\section*{Quadratic barrier for concerted electron capture and bond cleavage}

\paragraph{The statement under comment.}
A molecule RCl takes up an electron and loses chloride in one step,
\begin{equation}
\mathrm{RCl} + e^- \rightarrow \mathrm{R}^{\bullet} + \mathrm{Cl}^- .
\label{eq:reaction}
\end{equation}
In Sav\'eant's Morse-curve model the barrier of this step is
\begin{equation}
G^{*} = \frac{D+\lambda}{4}\left[1+\frac{\Delta G^0}{D+\lambda}\right]^2 ,
\qquad -(D+\lambda) < \Delta G^0 < D+\lambda .
\label{eq:result}
\end{equation}
Here $D>0$ is the bond energy, $\lambda>0$ the reorganisation energy of the surrounding medium, and $\Delta G^0$ the reaction free energy, negative for a downhill step. All energies are per molecule. The comments take the ingredients in the order in which they enter the proof.

\paragraph{To ``an electron''.}
In a resist film containing a trichloromethyl triazine, R is the triazine ring with its $\mathrm{CCl_2}$ group. One carbon--chlorine bond is followed; the other two belong to the remaining degrees of freedom. The electron is taken to have thermalised and to sit in a trap close to the molecule. The reactant state is therefore ``intact molecule plus trapped electron'', and $\Delta G^0$ is counted from that state. A deeper trap makes $\Delta G^0$ less negative by the amount of the deepening, if nothing else changes. The ``solvent'' of the model is the film around trap and molecule.

\paragraph{To ``bond energy''.}
Let $y$ be the bond length minus its equilibrium value in RCl. The first premise is that the intact bond follows a Morse curve,
\begin{equation}
U_R(y) = D\left(1-e^{-\beta y}\right)^2
       = D - 2D\,e^{-\beta y} + D\,e^{-2\beta y}, \qquad \beta>0 .
\label{eq:morse}
\end{equation}
It vanishes at $y=0$ and tends to $D$ as $y\to\infty$. Thus $D$ is measured from the minimum of the curve, without subtraction of a zero-point energy. The second derivative at the minimum is $2D\beta^2$, so $\beta$ is fixed once $D$ and the force constant of the bond are known.

\paragraph{To ``simultaneous bond breaking''.}
Concerted cleavage means that the state reached by the electron has no bound minimum along $y$. The second premise gives this state a definite shape: its curve is the repulsive term of \eqref{eq:morse}, with the same $D$ and the same $\beta$,
\begin{equation}
U_P(y) = D\,e^{-2\beta y} .
\label{eq:repulsive}
\end{equation}
Its slope $-2\beta D e^{-2\beta y}$ is negative at every $y$, so the fragments are pushed apart from any starting distance. The attractive term $-2De^{-\beta y}$ has been dropped. The offset between the two electronic states is left out of \eqref{eq:repulsive} and enters below as a constant.

\paragraph{To the missing parabola.}
Neither \eqref{eq:morse} nor \eqref{eq:repulsive} is quadratic in $y$, yet the barrier is quadratic in $\Delta G^0$. The reason is a change of coordinate. Put
\begin{equation}
Y = 1-e^{-\beta y} .
\label{eq:Y}
\end{equation}
Since $dY/dy=\beta e^{-\beta y}>0$, each bond length corresponds to one value of $Y$, and $Y$ runs through all values below 1. The intact molecule has $Y=0$; complete separation is the limit $Y\to1$. In this coordinate
\begin{equation}
U_R = D\,Y^2, \qquad U_P = D\,(1-Y)^2 .
\label{eq:parabolas}
\end{equation}
These are two parabolas of equal curvature. The height of a crossing point is the same number whichever coordinate labels the point, so a barrier found in $Y$ is the barrier in $y$. The equal curvature comes from the shared $D$ in the second premise.

\paragraph{To ``reorganisation energy''.}
The third premise is linear response of the medium, described by one coordinate $q$. With the electron in the trap the medium costs $\tfrac12Kq^2$, where $K>0$ and $q=0$ is its equilibrium. Moving the charge to the chlorine adds a term linear in $q$, namely $-fq$ with $f>0$. The coupling $f$ is taken to be independent of $y$. Completing the square gives
\begin{equation}
\tfrac12Kq^2-fq = \tfrac12K\left(q-\frac{f}{K}\right)^2-\frac{f^2}{2K} .
\label{eq:square}
\end{equation}
Define
\begin{equation}
X=\frac{Kq}{f}, \qquad \lambda=\frac{f^2}{2K} .
\label{eq:lambda}
\end{equation}
Then $\tfrac12Kq^2=\lambda X^2$, and the right-hand side of \eqref{eq:square} is $\lambda(1-X)^2-\lambda$. This settles which quantity is called $\lambda$: it is the full energy needed to bring the medium from its product equilibrium $X=1$ to its reactant equilibrium $X=0$ while the charge stays on the chlorine. It is not one quarter of that energy; the factor $1/4$ in \eqref{eq:result} arises later, from the position of the crossing.

\paragraph{To ``reaction free energy''.}
The fourth premise is that the remaining degrees of freedom add a constant to each surface. The reactant constant is set to zero. Let $E$ be the product level for separated fragments ($Y\to1$) in a medium still at $q=0$, without the repulsion and without the coupling $-fq$, both of which vanish there. The two free-energy surfaces are
\begin{align}
G_R &= D\,Y^2+\lambda X^2, \label{eq:GR}\\
G_P &= \Delta G^0 + D\,(1-Y)^2+\lambda(1-X)^2,
\qquad \Delta G^0 = E-\lambda . \label{eq:GP}
\end{align}
The constant $-\lambda$ from \eqref{eq:square} has been absorbed. With this definition $\Delta G^0$ is the limit of $G_P$ at $X=1$, $Y\to1$, minus $G_R$ at $X=Y=0$: relaxed products minus relaxed reactants. Entropy changes of the remaining degrees of freedom are contained in it through the constants.

\paragraph{To ``barrier''.}
The fifth premise concerns the jump of the electron. The nuclei move classically, the electron is transferred at unchanged $X$ and $Y$, and the transfer takes place where the two surfaces have equal height. The splitting of the surfaces by electronic coupling is not included. The barrier $G^*$ is then the smallest value of $G_R$ on the set $G_R=G_P$, counted from the reactant minimum $G_R=0$. Subtracting \eqref{eq:GR} from \eqref{eq:GP} removes the squares:
\begin{equation}
G_P-G_R = \Delta G^0+D+\lambda-2\,(DY+\lambda X) .
\label{eq:gap}
\end{equation}
Equal height therefore means
\begin{equation}
DY+\lambda X = \frac{D+\lambda+\Delta G^0}{2} ,
\label{eq:line}
\end{equation}
a straight line in the $(X,Y)$ plane.

\paragraph{To the minimisation.}
No multiplier and no second-derivative test is needed. Expanding both sides confirms the identity
\begin{equation}
(D+\lambda)\left(DY^2+\lambda X^2\right)
= (DY+\lambda X)^2 + D\lambda\,(X-Y)^2 .
\label{eq:identity}
\end{equation}
On the line \eqref{eq:line} the first term on the right is a fixed number. The second term is never negative and vanishes if and only if $X=Y$. Hence $G_R$ is smallest at $X=Y=s$, where \eqref{eq:line} gives
\begin{equation}
s=\frac12\left[1+\frac{\Delta G^0}{D+\lambda}\right] .
\label{eq:s}
\end{equation}
Inserting $X=Y=s$ into \eqref{eq:GR} yields
\begin{equation}
G^*=(D+\lambda)\,s^2
=\frac{D+\lambda}{4}\left[1+\frac{\Delta G^0}{D+\lambda}\right]^2 ,
\label{eq:barrier}
\end{equation}
which is \eqref{eq:result}. The bond contributes $Ds^2$ and the medium $\lambda s^2$, so the two shares stand in the ratio $D:\lambda$ at every driving force in the stated range.

\paragraph{To the stated range.}
The inequalities in \eqref{eq:result} are equivalent to $0<s<1$. The upper bound places the crossing at $Y<1$, hence at a finite bond length. The lower bound makes $Y$ positive there, so the bond is stretched. Solving \eqref{eq:Y} for the stretch at the crossing gives
\begin{equation}
y^*=-\frac{1}{\beta}\ln(1-s) .
\label{eq:stretch}
\end{equation}

\paragraph{To the path.}
A minimum on the crossing line is a barrier if it can be reached without climbing higher. Follow $X=Y=t$. From $t=0$ to $t=s$ the reactant surface is $(D+\lambda)t^2$, which rises steadily to $G^*$. After the jump the product surface is $\Delta G^0+(D+\lambda)(1-t)^2$, which falls steadily towards $\Delta G^0$ as $t\to1$. Thus $G^*$ suffices. It is also necessary, because every path that starts on the reactant surface and ends on the product surface has to jump somewhere on the line \eqref{eq:line}, where $G_R\ge G^*$.

The barrier of the reverse step follows from the same point. By \eqref{eq:s}, $\Delta G^0=(D+\lambda)(2s-1)$, so
\begin{equation}
G^*-\Delta G^0=(D+\lambda)(1-s)^2 .
\label{eq:reverse}
\end{equation}

\paragraph{To the slope.}
Differentiating \eqref{eq:barrier} at fixed $D$ and $\lambda$ gives
\begin{equation}
\frac{\partial G^*}{\partial \Delta G^0}
=\frac12\left[1+\frac{\Delta G^0}{D+\lambda}\right]=s .
\label{eq:slope}
\end{equation}
The transfer coefficient is thus the same number as the reduced coordinate of the crossing. For a change $\delta$ of the reaction free energy that stays within the range, the quadratic form gives, without truncation,
\begin{equation}
G^*(\Delta G^0+\delta)-G^*(\Delta G^0)
= s\,\delta+\frac{\delta^2}{4(D+\lambda)} .
\label{eq:finite}
\end{equation}

\paragraph{To the double role of $D$ and $\lambda$.}
Both parameters stand openly in \eqref{eq:result}, and both are also hidden in $\Delta G^0$. To see this, build the level $E$ in two steps with the medium held at $q=0$. Breaking the bond into neutral fragments costs $D$ by \eqref{eq:morse}. Moving the electron from the trap to the separated chlorine atom costs an amount $A$, into which the constants of the remaining degrees of freedom are also put. Hence $E=D+A$, and with \eqref{eq:GP}
\begin{equation}
\Delta G^0=D+A-\lambda, \qquad
G^*=\frac{(2D+A)^2}{4(D+\lambda)} .
\label{eq:cycle}
\end{equation}
Two different questions now receive different answers. If $D$ is varied at fixed $\Delta G^0$ and $\lambda$, then
\begin{equation}
\left(\frac{\partial G^*}{\partial D}\right)_{\Delta G^0,\lambda}=s(1-s) .
\label{eq:fixedG}
\end{equation}
The same expression holds for $\lambda$ at fixed $\Delta G^0$ and $D$, since \eqref{eq:result} contains the sum $D+\lambda$. If instead $A$ is held fixed, \eqref{eq:cycle} gives
\begin{equation}
\left(\frac{\partial G^*}{\partial D}\right)_{A,\lambda}=s(2-s),
\qquad
\left(\frac{\partial G^*}{\partial \lambda}\right)_{A,D}=-s^2 .
\label{eq:fixedA}
\end{equation}
For $0<s<1$ a stronger bond raises the barrier in both cases, and by more when $A$ is fixed. A larger $\lambda$ raises the barrier at fixed $\Delta G^0$ but lowers it at fixed $A$, because the medium then also stabilises the chloride.

\paragraph{To a trichloromethyl triazine in numbers.}
The following parameters are assumed for a model molecule of this kind: $D=3.0$ eV for the carbon--chlorine bond, $\lambda=0.8$ eV for the film, $\Delta G^0=-1.0$ eV for capture from the trap, and $\beta=1.8$ \AA$^{-1}$. The results belong to this model. The sum $D+\lambda$ is 3.80 eV, and $\Delta G^0$ lies within the range of \eqref{eq:result}. Equation \eqref{eq:s} gives $s=0.368$, and therefore
\begin{equation}
G^*=(D+\lambda)s^2=0.516\ \mathrm{eV} .
\label{eq:number}
\end{equation}
Of this, 0.407 eV is spent on stretching the bond and 0.109 eV on the medium. By \eqref{eq:stretch} the bond is 0.255 \AA{} longer at the crossing than in the intact molecule. The reverse barrier \eqref{eq:reverse} is 1.52 eV.

$\Delta G^0$ is varied across the stated range in the plot of the barrier and its two shares, with $D=3.0$ eV and $\lambda=0.8$ eV held fixed. The barrier rises ever more steeply as the reaction becomes less downhill, and the bond takes the larger share throughout. The vertical line marks the model molecule at $\Delta G^0=-1.0$ eV.

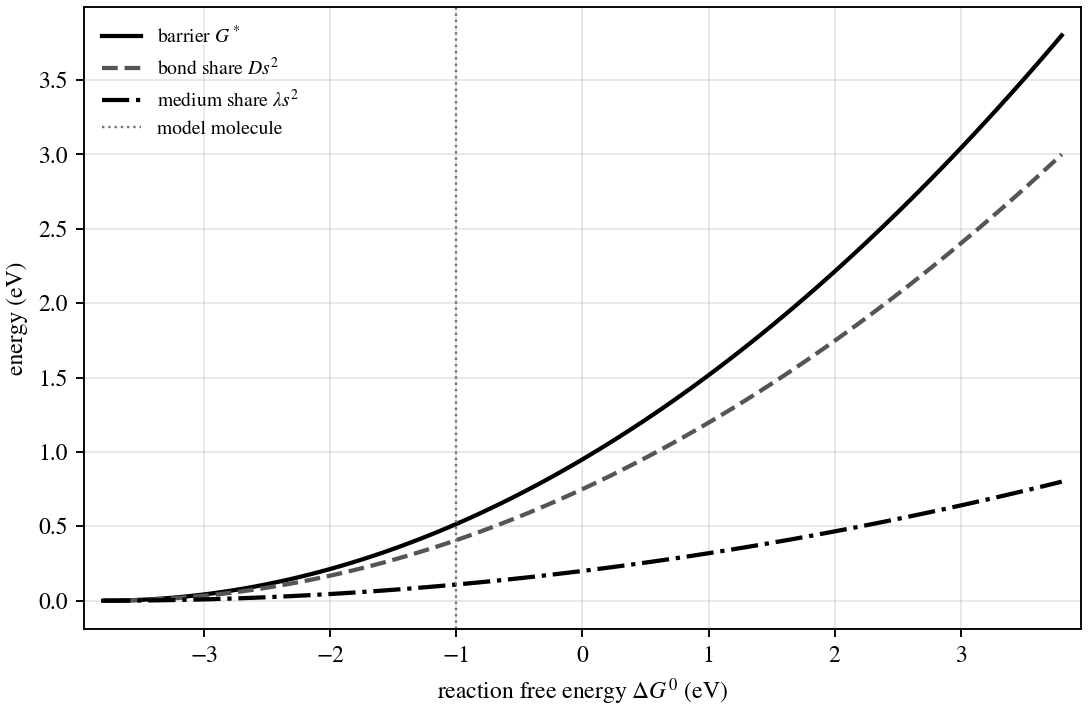

Now let the trap be deeper by $\delta=0.1$ eV, with $D$, $\lambda$ and the trap's distance unchanged. Equation \eqref{eq:finite} raises the barrier by 0.0375 eV. For a rate proportional to $\exp(-G^*/k_BT)$ with an unchanged prefactor, capture at 300 K is then slower: its rate is multiplied by 0.234.